**Monomer fraction and mean molar mass of a dimerising precursor**

**Statement**

A precursor vapour contains a monomer M of molar mass m and its dimer D of molar mass 2m, in equilibrium through

D(g) = 2 M(g), K = p_M²/p_D.

Let P = p_M + p_D be the total pressure of the precursor species. Then the fraction of the dimer that is dissociated is

a = √[K/(K + 4P)],   (1)

and the mean molar mass of the precursor vapour is

M̄ = 2m/(1 + a).   (2)

The mole fraction of monomer among the precursor molecules is a different quantity:

x_M = p_M/P = 2a/(1 + a).   (3)

**Premises and conventions**

1. The gas is ideal. The chemical potential of species i is μ_i = μ_i° + RT ln(p_i/p°), where p_i is its partial pressure and p° is the standard pressure.

2. M and D are the two precursor species. An inert carrier gas may be present. It takes no part in the reaction, and its pressure is not counted in P.

3. Temperature and total gas pressure are uniform and fixed, and the dissociation has reached equilibrium. No precursor is lost by decomposition or condensation while the equilibrium is set up.

4. K has the dimension of a pressure. With ΔG° = 2μ_M° − μ_D°, the standard Gibbs energy of dissociation per mole of dimer, the dimensionless equilibrium constant is K/p° = exp(−ΔG°/RT).

5. The fraction a refers to a formal starting state in which all the precursor is dimer. If this state holds n₀ moles of D, then a·n₀ moles of it have dissociated at equilibrium. The actual history of the vapour does not matter, since n₀ merely counts half the moles of monomer units.

6. The mean molar mass is the number average, that is, the total precursor mass divided by the total amount of precursor molecules.

**Proof**

*Step 1: the equilibrium condition.* Let the dissociation advance by dξ moles. Then dn_D = −dξ and dn_M = 2dξ, while the amount of carrier gas is unchanged. At fixed temperature and total pressure,

dG = μ_D dn_D + μ_M dn_M = (2μ_M − μ_D) dξ.

Inserting the ideal-gas chemical potentials gives

dG/dξ = ΔG° + RT ln[p_M²/(p_D p°)].   (4)

At a stationary point the right side vanishes, so p_M²/p_D = p° exp(−ΔG°/RT) = K.

*Step 2: the stationary point is a single minimum.* Let the gas contain w·n₀ moles of carrier, with w ≥ 0, at total gas pressure p_tot. The amounts are n_D = n₀(1 − a), n_M = 2n₀a and, in all, n₀(1 + a + w). The quotient in (4) is therefore

Q = p_M²/p_D = 4a² p_tot/[(1 − a)(1 + a + w)].

Its logarithmic derivative is

d ln Q/da = 2/a + 1/(1 − a) − 1/(1 + a + w).

For 0 < a < 1 the second term exceeds 1 and the third term subtracts less than 1, so the derivative is positive. Q rises from 0 at a → 0 without bound as a → 1. Hence dG/dξ changes sign once, from negative to positive, and the Gibbs energy has one minimum, at Q = K.

*Step 3: partial pressures.* The precursor molecules amount to

n_M + n_D = 2n₀a + n₀(1 − a) = n₀(1 + a).

In an ideal gas, partial pressures are proportional to amounts. The precursor pressure P is thus divided as

p_M = 2aP/(1 + a), p_D = (1 − a)P/(1 + a).   (5)

The two add up to P, and the first gives (3).

*Step 4: the dissociated fraction.* Insert (5) into the equilibrium condition:

K = [4a²P²/(1 + a)²]·[(1 + a)/((1 − a)P)] = 4a²P/[(1 + a)(1 − a)] = 4a²P/(1 − a²).   (6)

Multiply by 1 − a² and collect the terms in a²:

K − Ka² = 4Pa², hence a² = K/(K + 4P).

Since a is a fraction of an amount, it is not negative, and the positive root is (1). For K > 0 and P > 0 it lies between 0 and 1, as required.

*Step 5: the mean molar mass.* Dissociation conserves mass. The precursor mass is that of the formal starting state, 2m·n₀, and the amount of molecules is n₀(1 + a). Their quotient is

M̄ = 2m·n₀/[n₀(1 + a)] = 2m/(1 + a),

which is (2). The average over mole fractions gives the same value: x_M·m + (1 − x_M)·2m = m(2 − x_M) = 2m/(1 + a). This completes the proof.

**Which fraction is meant**

Of the 2n₀ moles of monomer units, 2n₀a are present as free monomer. So a is also the fraction of monomer units that are free. Because each unit has the same mass m, a is the mass fraction of monomer in the precursor vapour as well. For a precursor with one metal atom per monomer, a is the fraction of the metal carried by monomers.

The mole fraction x_M counts molecules instead. From (3),

x_M − a = a(1 − a)/(1 + a),

which is positive for 0 < a < 1. The monomer thus has a larger share of the molecules than of the metal.

Two ratios of K to P mark the difference:

- Half of the metal is in monomers when a = 1/2. Equation (6) then gives K = 4P/3.
- Half of the molecules are monomers when p_M = p_D = P/2. The equilibrium condition then gives K = P/2.

Equation (1) shows that a falls as P rises at fixed K, and x_M rises with a. For P/2 < K < 4P/3, therefore, most molecules are monomers while most of the metal is in dimers.

At which pressures do the two monomer fractions disagree about which species dominates? The plot shows x_M and a against P/K, the only parameter on which they depend. Both fall as the pressure rises, but a drops below one half before x_M does, and between the two vertical lines the monomer holds the majority of the molecules but not of the metal.

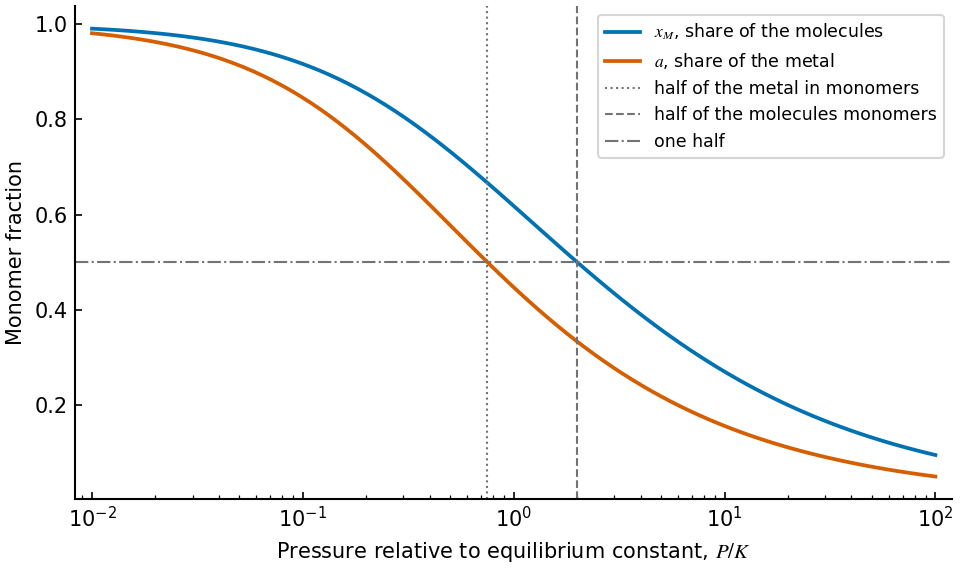

The mass fractions enter the mean molar mass through a reciprocal average:

1/M̄ = a/m + (1 − a)/(2m) = (1 + a)/(2m).

Weighting the molar masses themselves by mass fraction gives a·m + (1 − a)·2m = (2 − a)m. This is the mass average, and it exceeds M̄ by m·a(1 − a)/(1 + a).

**Limits in pressure**

At fixed K, equation (1) gives a → 1 as P → 0 and a → 0 as P → ∞. The mean molar mass runs correspondingly from m to 2m.

The approach to the dimer limit follows from 4Pa²/K = 4P/(K + 4P), which tends to 1 as P → ∞. The leading form is a ≈ ½√(K/P). It is an upper bound at every pressure, because K + 4P > 4P.

For the monomer limit, 1 − a² = 4P/(K + 4P), so

1 − a = 4P/[(K + 4P)(1 + a)].

As P → 0 the factor 1 + a tends to 2, and the leading form is 1 − a ≈ 2P/K.

**Response to pressure and temperature**

Take the logarithm of (6) in the form a²/(1 − a²) = K/(4P) and differentiate:

[2/a + 2a/(1 − a²)] da = d ln K − d ln P.

The bracket equals 2/[a(1 − a²)], hence

da = ½a(1 − a²)(d ln K − d ln P).   (7)

The factor a(1 − a²) has the derivative 1 − 3a², which changes from positive to negative at a = 1/√3. There K/(K + 4P) = 1/3, or P = K/2. At this pressure the dissociated fraction responds most strongly to a relative change of pressure.

The van 't Hoff equation at fixed standard pressure is d ln K/dT = ΔH°/(RT²), where ΔH° is the standard enthalpy of dissociation per mole of dimer. At constant P, equation (7) becomes

(∂a/∂T)_P = a(1 − a²)ΔH°/(2RT²).   (8)

Differentiating (2) gives dM̄ = −2m da/(1 + a)², and with (8)

(∂M̄/∂T)_P = −m·a(1 − a)ΔH°/[(1 + a)RT²].   (9)

For ΔH° > 0, heating at constant precursor pressure lowers the mean molar mass.

**Metal content of the vapour**

Let each monomer carry one metal atom. The molar concentration of metal in the gas is

c = (p_M + 2p_D)/(RT) = 2P/[(1 + a)RT].   (10)

The mass concentration of precursor is ρ = P·M̄/(RT) = m·c. Treating the whole vapour as dimer would give the metal concentration 2P/(RT), too large by the factor 1 + a. Treating it as monomer would give P/(RT), too small by the factor 2/(1 + a).

In a closed volume at fixed temperature, c is prescribed instead of P. Put b = cRT, so that P = (1 + a)b/2 by (10). Equation (6) becomes

K = 2a²b/(1 − a), or 2ba² + Ka − K = 0.

The positive root, with its numerator rationalised and a factor K cancelled, is

a = 2/[1 + √(1 + 8b/K)].   (11)

Equations (1) and (11) describe the same equilibrium. The first applies when the precursor pressure is known, the second when the metal concentration is known.

**Equilibrium constant from a mean molar mass**

Put μ = M̄/m, a number between 1 and 2. The mole-fraction average in Step 5 gives x_M = 2 − μ and x_D = μ − 1. Therefore

K = P·x_M²/x_D = P(2 − μ)²/(μ − 1).   (12)

At fixed P and m, the sensitivity to an error in M̄ is

d ln K/d ln M̄ = −μ²/[(2 − μ)(μ − 1)] = −2/[a(1 − a)].   (13)

The last form follows from μ = 2/(1 + a), 2 − μ = 2a/(1 + a) and μ − 1 = (1 − a)/(1 + a). Since a(1 − a) has its maximum 1/4 at a = 1/2, a small relative error in M̄ is magnified at least eightfold in K, to first order.

**Numerical illustration: a model silver(I) amidinate**

Consider a model silver(I) amidinate vapour at T = 430 K and P = 0.05 mbar, which is 5 Pa. Its monomer has the composition AgC₈H₁₇N₂. With atomic masses of 107.868 amu for Ag, 12.011 amu for C, 1.008 amu for H and 14.007 amu for N, the monomer molar mass is m = 249.1 g/mol.

The dissociation of the dimer is described by an assumed enthalpy ΔH° = 100 kJ/mol and an assumed entropy ΔS° = 150 J/(mol K), both taken as independent of temperature. The standard pressure is p° = 1 bar. The numbers below that depend on K are results of this model.

*Equilibrium constant.* The Gibbs energy of dissociation is

ΔG° = ΔH° − TΔS° = 35.5 kJ/mol,

and K = p° exp(−ΔG°/RT) = 4.87 Pa.

*Dissociated fraction.* From (1),

a = √[K/(K + 4P)] = 0.443.

*Composition.* From (5) and (3),

p_M = 3.07 Pa, p_D = 1.93 Pa, x_M = 0.614.

The equilibrium constant lies between P/2 = 2.50 Pa and 4P/3 = 6.67 Pa. Most of the molecules are therefore monomers, although most of the silver is in dimers.

*Mean molar mass.* From (2),

M̄ = 2m/(1 + a) = 345.4 g/mol,

between m and the dimer value 2m = 498.2 g/mol.

*Silver content.* Equation (10) gives c = 0.00194 mol/m³, and the precursor mass concentration is ρ = m·c = 0.483 g/m³.

*Temperature response.* At constant precursor pressure, (8) and (9) give

(∂a/∂T)_P = 0.0116 K⁻¹, (∂M̄/∂T)_P = −2.77 g/(mol K).

For this model vapour at 430 K and 5 Pa, the dissociated fraction of dimer is 0.443 and the mean molar mass is 345.4 g/mol.